# The most efficient peak fluence of a Gaussian pulse in via drilling

## Premises

**Student:** A stronger laser pulse digs a hole that is both deeper and wider, so I do not see why via drilling should have a best fluence. What is being maximised?

**Lecturer:** The volume $V$ that one pulse removes, divided by the whole energy $E$ that the pulse brings to the surface. Call this ratio the efficiency, $\eta=V/E$; its dimension is volume per energy. We need $V$ and $E$ as functions of the strength of the pulse, and we shall work from three premises.

**Premise 1, the beam.** The pulse arrives along the normal of an initially flat, homogeneous target, which intercepts the whole beam and is thicker than the hole is deep. The fluence, meaning the incident energy per unit area perpendicular to the beam axis, is

$$F(r)=F_0\exp\left(-\frac{2r^2}{w^2}\right).\tag{1}$$

Here $r$ is the distance from the axis, $F_0$ is the peak fluence, and $w$ is the radius at which the fluence has fallen to $F_0/e^2$, with $e$ the base of the natural logarithm.

**Premise 2, local removal.** The depth $d$ removed at a point, measured along the beam axis, is set by the fluence at that point:

$$d=\begin{cases}L\ln(F/F_t), & F>F_t,\\ 0, & F\le F_t.\end{cases}\tag{2}$$

The threshold fluence $F_t$ and the length $L$ are positive constants, independent of position, of $F_0$ and of $w$. Removed material does not return.

**Premise 3, repetition.** When several pulses strike the same spot, each obeys (1) and (2) with the same $w$, $F_t$ and $L$, whatever depth and slope the earlier pulses have left. Their depths therefore add.

**Student:** The logarithm in (2) looks chosen to suit the answer. Can you get it from an energy argument?

**Lecturer:** It follows from the following deposition model. Suppose that a fixed fraction $A$ of the incident energy enters the target and that the entering fluence decays with depth $z$ as $AF\,e^{-z/L}$. Suppose also that the energy stays where it is absorbed until removal is complete, and that material is removed wherever the absorbed energy per volume exceeds a fixed value $u_c$. The energy absorbed per volume is the fluence lost per unit depth:

$$u(z)=-\frac{\partial}{\partial z}\left(AF\,e^{-z/L}\right)=\frac{AF}{L}\,e^{-z/L}.\tag{3}$$

This decreases with $z$, so nothing is removed if $u(0)\le u_c$. Otherwise the floor of the hole lies where $u(d)=u_c$, and taking the logarithm of that condition gives

$$d=L\ln\frac{AF}{u_cL}.$$

That is (2), with the identification

$$F_t=\frac{u_cL}{A}.\tag{4}$$

**Student:** Then part of the light is reflected, and your efficiency ought to carry a factor $A$.

**Lecturer:** By (4) that factor is already inside $F_t$. Our convention is that $F$, $F_t$ and $E$ all refer to incident light, so a further factor $A$ would count the reflection twice. From here on we use (2) as a premise in its own right, and I shall say when the deposition model is needed again.

## The energy of the pulse and the volume of the crater

**Student:** For the energy I would integrate the fluence over the crater, since the light outside it removes nothing.

**Lecturer:** The light outside the crater is part of the pulse, and we defined $E$ as the whole incident energy, so the integral runs over the whole plane. Introduce the variable

$$q=\frac{2r^2}{w^2},\qquad 2\pi r\,dr=\frac{\pi w^2}{2}\,dq.\tag{5}$$

Equal steps in $q$ are rings of equal area, and the fluence is $F_0e^{-q}$. Hence

$$E=\int_0^\infty F(r)\,2\pi r\,dr=\frac{\pi w^2}{2}F_0\int_0^\infty e^{-q}\,dq=\frac{\pi w^2F_0}{2}.\tag{6}$$

**Student:** For the volume I cannot integrate over the whole plane, because the logarithm turns negative far from the axis.

**Lecturer:** There the second line of (2) applies, so we must first find the rim of the crater. If $F_0\le F_t$, no point is above threshold, and both $V$ and $\eta$ vanish. For $F_0>F_t$, measure the strength of the pulse by the positive number

$$s=\ln\frac{F_0}{F_t},\qquad F_0=F_t\,e^{s}.\tag{7}$$

The local fluence is then $F=F_t\,e^{s-q}$, which exceeds the threshold for $q<s$. The rim lies at $q=s$, so its radius $R$ satisfies

$$R^2=\frac{w^2s}{2}.\tag{8}$$

Inside the rim the logarithm in (2) undoes the exponential in (1):

$$d(r)=L(s-q)=Ls\left(1-\frac{r^2}{R^2}\right).\tag{9}$$

The crater is a paraboloid of revolution with central depth $Ls$. Summing depth times ring area with the help of (5) gives its volume,

$$V=\frac{\pi w^2}{2}\,L\int_0^s(s-q)\,dq=\frac{\pi w^2L}{4}\,s^2.\tag{10}$$

**Student:** The depth law has one logarithm, and now the volume has its square. I want that checked by another route, together with the factor of four.

**Lecturer:** Cut the crater into horizontal discs instead of rings. By (9), the wall reaches the depth $z$ where $q=s-z/L$, so the disc at that depth has the area $\tfrac12\pi w^2(s-z/L)$. Adding the discs from the surface to the bottom gives

$$V=\frac{\pi w^2}{2}\int_0^{Ls}\left(s-\frac{z}{L}\right)dz=\frac{\pi w^2}{2}\left(Ls^2-\frac{Ls^2}{2}\right)=\frac{\pi w^2L}{4}\,s^2,$$

in agreement with (10). With (8) the same volume reads $V=\tfrac12(\pi R^2)(Ls)$, half the area of the mouth times the central depth. One factor $s$ comes from the depth, and the other comes from the area of the mouth.

## The maximum

**Student:** So the volume does increase with the fluence, without any bound, as I said at the start.

**Lecturer:** At fixed $w$ it increases as $s^2$, while the energy increases as $e^s$. Divide (10) by (6) and use (7):

$$\eta=\frac{L}{2F_0}\ln^2\frac{F_0}{F_t}=\frac{L}{2F_t}\,s^2e^{-s}.\tag{11}$$

The beam radius has cancelled. Since $s$ increases strictly with $F_0$, maximising over $s$ is the same as maximising over $F_0$. The product rule gives

$$\frac{d\eta}{ds}=\frac{L}{2F_t}\left(2s-s^2\right)e^{-s}=\frac{L}{2F_t}\,s\,(2-s)\,e^{-s}.\tag{12}$$

**Student:** That vanishes at $s=0$ and at $s=2$, and a vanishing derivative does not establish a maximum.

**Lecturer:** The sign of the derivative does. The point $s=0$ is the threshold, where $\eta=0$. For $s>0$ every factor in (12) is positive except possibly $2-s$, so $\eta$ rises throughout $0<s<2$ and falls throughout $s>2$. Below threshold it is zero. Thus $s=2$ is the unique global maximum. Putting $s=2$ into (7) and (11) gives the result:

$$\boxed{F_{0,\mathrm{opt}}=e^2F_t,\qquad \eta_{\max}=\frac{2L}{e^2F_t}.}\tag{13}$$

Numerically, the best peak fluence is 7.39 times the threshold, and the greatest efficiency is 0.271 times $L/F_t$. At fixed $F_t$, (13) shows that $\eta_{\max}$ is proportional to $L$ and that $F_{0,\mathrm{opt}}$ does not depend on $L$. Equations (8) to (10) also fix the crater made by this pulse:

$$R=w,\qquad d(0)=2L,\qquad V=\pi w^2L.\tag{14}$$

**Student:** If I quote the fluence as the pulse energy divided by $\pi w^2$, do I aim for the same number?

**Lecturer:** You aim for half of it. By (6), $E/(\pi w^2)=F_0/2$, so in your convention the optimum lies at $e^2F_t/2$, with $F_t$ still the local threshold of (2). The fluence in (13) is the one on the axis.

## What is held fixed

**Student:** You compared pulses of different energy at one beam radius. Suppose my pulse energy is fixed and I change the focus instead. That is a different constraint, so it could have a different optimum.

**Lecturer:** Equation (11) contains $E$ and $w$ through the single combination $F_0=2E/(\pi w^2)$, so the constraint cannot move the optimum as long as $F_0=e^2F_t$ can be reached. At fixed $E$ the volume is $V=\eta E$, and it is greatest where $\eta$ is. Solving (6) for the radius gives

$$w^2=\frac{2E}{\pi F_t}\,e^{-s},\qquad w_{\mathrm{opt}}=\frac1e\sqrt{\frac{2E}{\pi F_t}}.\tag{15}$$

**Student:** Does that focus also give me the widest crater, or the deepest?

**Lecturer:** It gives neither. Inserting (15) into (8) yields $R^2=E\,s\,e^{-s}/(\pi F_t)$. The derivative of $s\,e^{-s}$ is $(1-s)e^{-s}$, so at fixed energy the widest crater is made at $s=1$. The central depth $Ls$ keeps growing as the focus is tightened. The volume is proportional to the product of mouth area and central depth, and that product peaks at $s=2$.

## Why the exponent is two

**Student:** I can argue for a different answer. A small patch of area $dS$ receives the energy $F\,dS$ and loses the volume $L\ln(F/F_t)\,dS$. Its own efficiency is $(L/F_t)(\ln y)/y$, with $y=F/F_t$. The derivative of $(\ln y)/y$ is $(1-\ln y)/y^2$, which changes from positive to negative at $y=e$. So the best fluence should be $eF_t$.

**Lecturer:** Your calculation solves the problem for a uniform spot, and it also gives a bound for any profile. You have shown that $(\ln y)/y\le 1/e$, so $d\le LF/(eF_t)$ at every point above threshold, and the same inequality holds below threshold, where $d=0$. Integrating over the surface gives

$$\eta\le\frac{L}{eF_t}.\tag{16}$$

A beam with fluence $eF_t$ inside a spot and none outside attains this bound. A Gaussian beam cannot put all of its energy at that one fluence. Its best efficiency (13) is the fraction $2/e$ of the bound, or 0.736.

**Student:** That explains why the Gaussian does worse. It does not explain why its peak belongs one further factor of $e$ higher.

**Lecturer:** Raise $s$ by a small amount $ds$ at fixed $w$. Every point inside the crater becomes deeper by $L\,ds$. The rim also moves outward, but the depth there is zero, so the new ring contributes nothing to first order. Hence $dV/ds=L\pi R^2$, as differentiating (10) and using (8) confirms. The energy is proportional to $e^s$, so $dE/ds=E$. The quotient rule then gives

$$\frac{d\eta}{ds}=\frac{L\pi R^2-V}{E}=\frac{\pi R^2}{E}\left(L-\bar d\right),\qquad \bar d=\frac{V}{\pi R^2},\tag{17}$$

where $\bar d$ is the mean depth of the crater. The efficiency is therefore stationary when the mean depth equals $L$. Your uniform spot meets the same condition, because its depth at $F=eF_t$ is $L$ everywhere. A paraboloid has a central depth twice its mean depth, so the Gaussian pulse needs $d(0)=2L$, which by (2) means $F_0=e^2F_t$.

## Where the energy goes

**Student:** In the deposition model, removing a volume $V$ requires the absorbed energy $u_cV$. By (4) the useful share of the absorbed energy is $u_cV/(AE)=F_t\eta/L$, and even at your optimum that is just $2/e^2$. Where is the rest?

**Lecturer:** For this question we adopt the deposition model again and divide the absorbed energy $AE$ into four parts. By (5) to (7), an energy per area $\varepsilon(q)$ contributes the share $e^{-s}\int \varepsilon\,dq/(AF_t)$.

The first part is absorbed outside the rim, where $q>s$ and $\varepsilon=AF_t\,e^{s-q}$:

$$p_{\mathrm{out}}=\int_s^\infty e^{-q}\,dq=e^{-s}.$$

The second part is absorbed beneath the floor of the crater. Integrating (3) from $d$ to infinity gives $\varepsilon=AF\,e^{-d/L}=AF_t$, the same at every point inside the rim, so

$$p_{\mathrm{below}}=e^{-s}\int_0^s dq=s\,e^{-s}.$$

The third part is the energy required for removal, $\varepsilon=u_cd=AF_t(s-q)$:

$$p_{\mathrm{use}}=e^{-s}\int_0^s(s-q)\,dq=\tfrac12s^2e^{-s}.$$

The fourth part is the excess above $u_c$ in the material that is removed. It is what remains of $AF$ inside the rim after the second and third parts are subtracted:

$$p_{\mathrm{exc}}=e^{-s}\int_0^s\left[e^{s-q}-1-(s-q)\right]dq=1-\left(1+s+\tfrac12s^2\right)e^{-s}.$$

The four shares add to one. At $s=2$ they are 0.135 outside the rim, 0.271 beneath the floor, 0.271 used for removal and 0.323 in excess.

**Student:** The excess is then the largest of the four, so I should gain by lowering the fluence.

**Lecturer:** The gain is decided by the rates of change of the shares. The energy left in the target has the share $(1+s)e^{-s}$, whose derivative is $-s\,e^{-s}$. The excess has the derivative $\tfrac12s^2e^{-s}$. Lowering $s$ reduces the excess and increases the share left behind, and at $s=2$ the two changes cancel to first order. For $0<s<2$, a further decrease adds more to the share left behind than it takes from the excess.

## Missing the optimum

**Student:** An optimum is of little use if a small error in the fluence destroys it. How much do I lose by missing it?

**Lecturer:** Divide (11) by its maximum:

$$g(s)=\frac{\eta}{\eta_{\max}}=\frac{s^2}{4}\,e^{2-s}.\tag{18}$$

Neither $L$ nor $F_t$ appears, so the same curve serves for every target that obeys Premise 2. Because $g$ rises to one and then falls towards zero, each level between zero and one is crossed twice. Solving $g=$ 0.9 numerically shows that you keep at least that fraction of the best efficiency for peak fluences from 4.13 to 15.2 times the threshold. Half the optimal fluence gives $g=$ 0.854, and twice the optimal fluence gives $g=$ 0.907.

**Student:** Those two values are unequal. Is too much fluence better than too little for other factors as well?

**Lecturer:** Compare the fluences that lie a factor $e^{\delta}$ above and below the optimum, with $0<\delta<2$. From (18),

$$\ln\frac{g(2+\delta)}{g(2-\delta)}=2\ln\frac{2+\delta}{2-\delta}-2\delta=4\left(\operatorname{artanh}\frac{\delta}{2}-\frac{\delta}{2}\right).$$

This is positive, since $\operatorname{artanh}t-t$ vanishes at $t=0$ and has the positive derivative $t^2/(1-t^2)$ for $0<t<1$. For $\delta\ge2$ the weaker pulse removes nothing. Overshooting by a given factor thus costs less efficiency than undershooting by the same factor.

The efficiency $\eta$, in units of $L/F_t$, is plotted against $F_0/F_t$ on a logarithmic axis, for the Gaussian pulse of (11) and for your uniform spot of fluence $F_0$ on the same target. The uniform spot peaks at $eF_t$, while the Gaussian pulse reaches its lower maximum of 0.271 at $e^2F_t$ and falls more slowly than it rose. It stays above the horizontal line, which marks $g=$ 0.9, from 4.13 to 15.2 times the threshold.

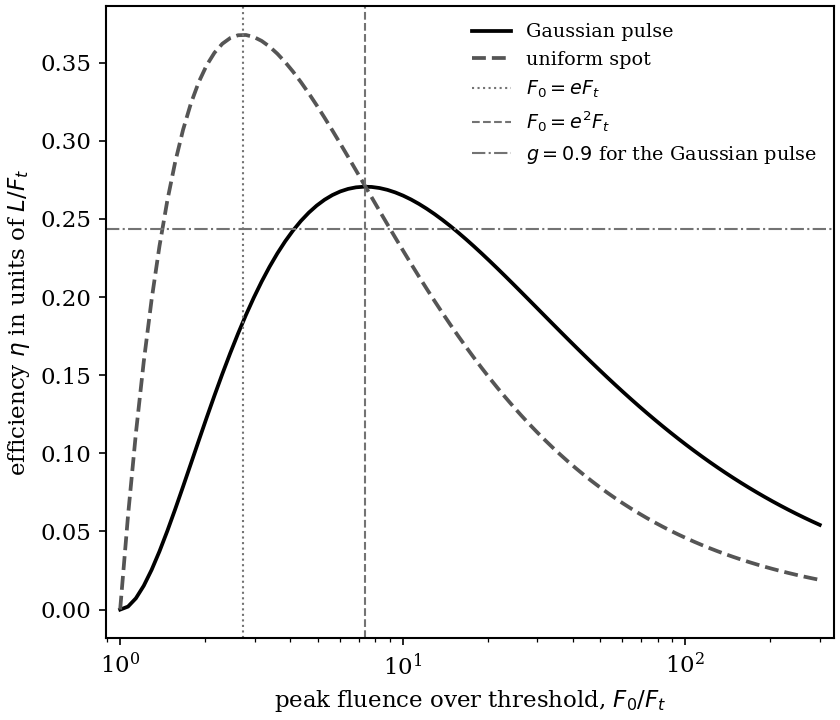

## From one pulse to an opening

**Student:** A via has a prescribed size, and your pulses of different strength make different craters. Does the optimum survive if I demand the same hole from each?

**Lecturer:** It does, by Premise 3. After $N$ equal pulses on one spot the depth is $N$ times (9), which is again a paraboloid of mouth radius $R$. Prescribe that radius and the central depth $H$. For a chosen $s$, equations (8) and (9) then require

$$w=R\sqrt{\frac2s},\qquad N=\frac{H}{Ls},\tag{19}$$

where we admit those values of $s$ that make $N$ a whole number. Each such choice gives the same profile $H(1-r^2/R^2)$ and the same volume $V_H=\tfrac12\pi R^2H$. By (6) each pulse carries the energy $E=\pi R^2F_t\,e^s/s$, so the total is

$$E_{\mathrm{tot}}=NE=\frac{\pi R^2HF_t}{L}\,\frac{e^s}{s^2}=\frac{V_H}{\eta}.\tag{20}$$

The most efficient fluence therefore makes the prescribed hole with the least total energy, provided that $H/(2L)$ is a whole number. At a fixed mean laser power $P$ the drilling time is $E_{\mathrm{tot}}/P$, so the same choice also makes that time shortest.

**Student:** Then the result (13) rests on Premises 1 and 2, the statements about a hole made by many pulses need Premise 3 as well, and the four energy shares need the deposition model.

## An opening in a copper pad

**Lecturer:** Apply Premises 1 to 3 to a model of a copper pad with an assumed threshold $F_t=$ 0.5 J/cm² and an assumed length $L=$ 20 nm. The numbers that follow belong to this model and are not measured properties of copper. We want an opening of mouth radius $R=$ 10 µm and central depth $H=$ 2 µm, in a pad thicker than that.

By (13), the best peak fluence is 3.69 J/cm² and the greatest efficiency is 1.08 µm³/µJ. By (14), the beam radius must equal the mouth radius, and (6) then gives a pulse energy of 5.80 µJ. Each pulse deepens the centre by 40 nm and removes 6.28 µm³. The opening has a volume of 314 µm³ and takes 50 pulses.

**Student:** With $s=4$ I would finish in half as many pulses, and with $s=1$ each pulse would carry less energy. I want to see both set against your choice.

**Lecturer:** Equations (7), (11), (19) and (20) give the three ways of making this same opening:

| Quantity | $s=1$ | $s=2$ | $s=4$ |
|---|---|---|---|
| Peak fluence (J/cm²) | 1.36 | 3.69 | 27.3 |
| Beam radius (µm) | 14.1 | 10 | 7.07 |
| Pulse energy (µJ) | 4.27 | 5.80 | 21.4 |
| Number of pulses | 100 | 50 | 25 |
| Efficiency (µm³/µJ) | 0.736 | 1.08 | 0.586 |
| Total energy (µJ) | 427 | 290 | 536 |

Your weaker pulses need 1.47 times the least total energy, and your stronger pulses need 1.85 times that energy. The least total energy for this opening in the model pad is 290 µJ, reached at the peak fluence $e^2F_t=$ 3.69 J/cm².